Free charge drifting through a medium of conductivity $\sigma$ and relative permittivity $\varepsilon$ cancels the field at the rate $\sigma/(\varepsilon_0\varepsilon)$. If dipoles with response time $\tau_D$ are also present, the permittivity falls from $\varepsilon_s$ for slow fields to $\varepsilon_\infty$ for fast ones. Which value belongs in the rate? Take a model medium with constant $\sigma$ and one Debye process, step the displacement $D$ up from zero, and hold it. The field then decays as two exponentials, whose starting amplitudes in $\varepsilon_0E/D$ are the weights in panel (b).

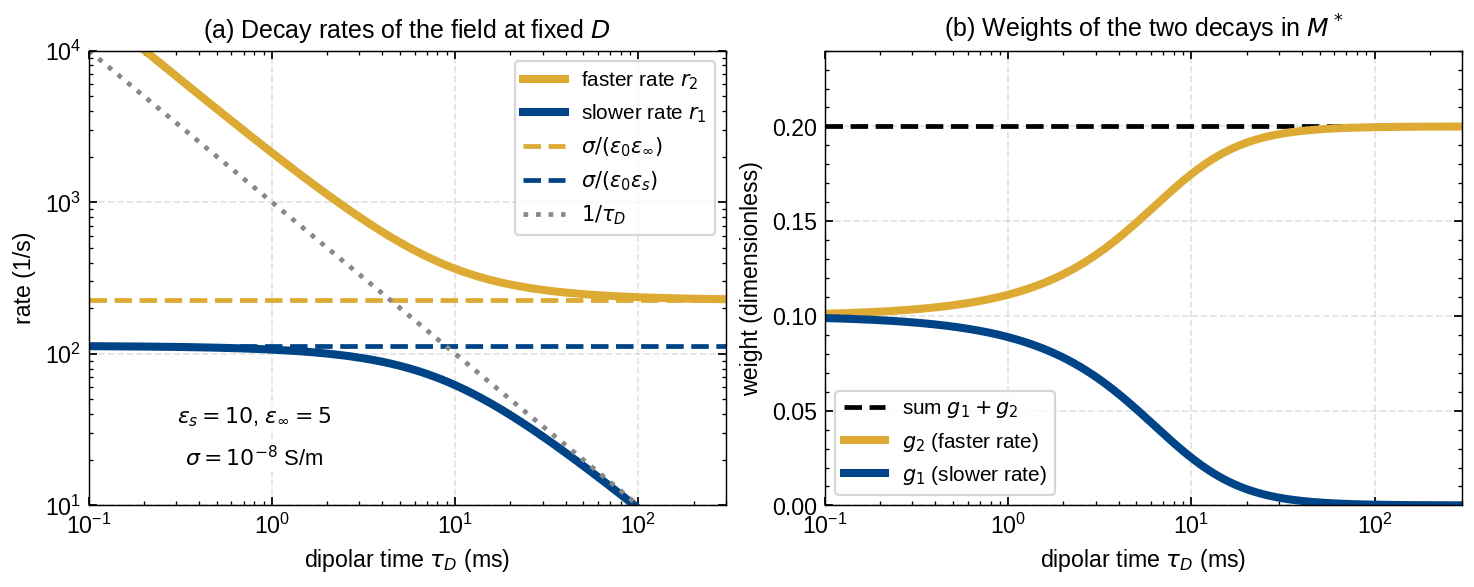

Each dashed line in (a) is one choice. For fast dipoles, at the left, $\varepsilon_s$ is right: the slower rate lies on its line, because the dipoles have responded before conduction acts. Panel (b) shows what share of the field they leave for it to remove.

For slow dipoles, at the right, $\varepsilon_\infty$ is right, but now it is the faster rate that settles on its line. Conduction has changed branches. The slower decay, now near $1/\tau_D$, has almost no weight in (b): conduction removes nearly all the field and leaves a faint, longer-lived tail.

At $\tau_D=10$ ms neither choice serves: $r_2$ exceeds its dashed line by a factor of about $360/230\approx1.6$, and $r_1$ falls short of its own by about $110/62\approx1.8$. Here both processes must be solved together.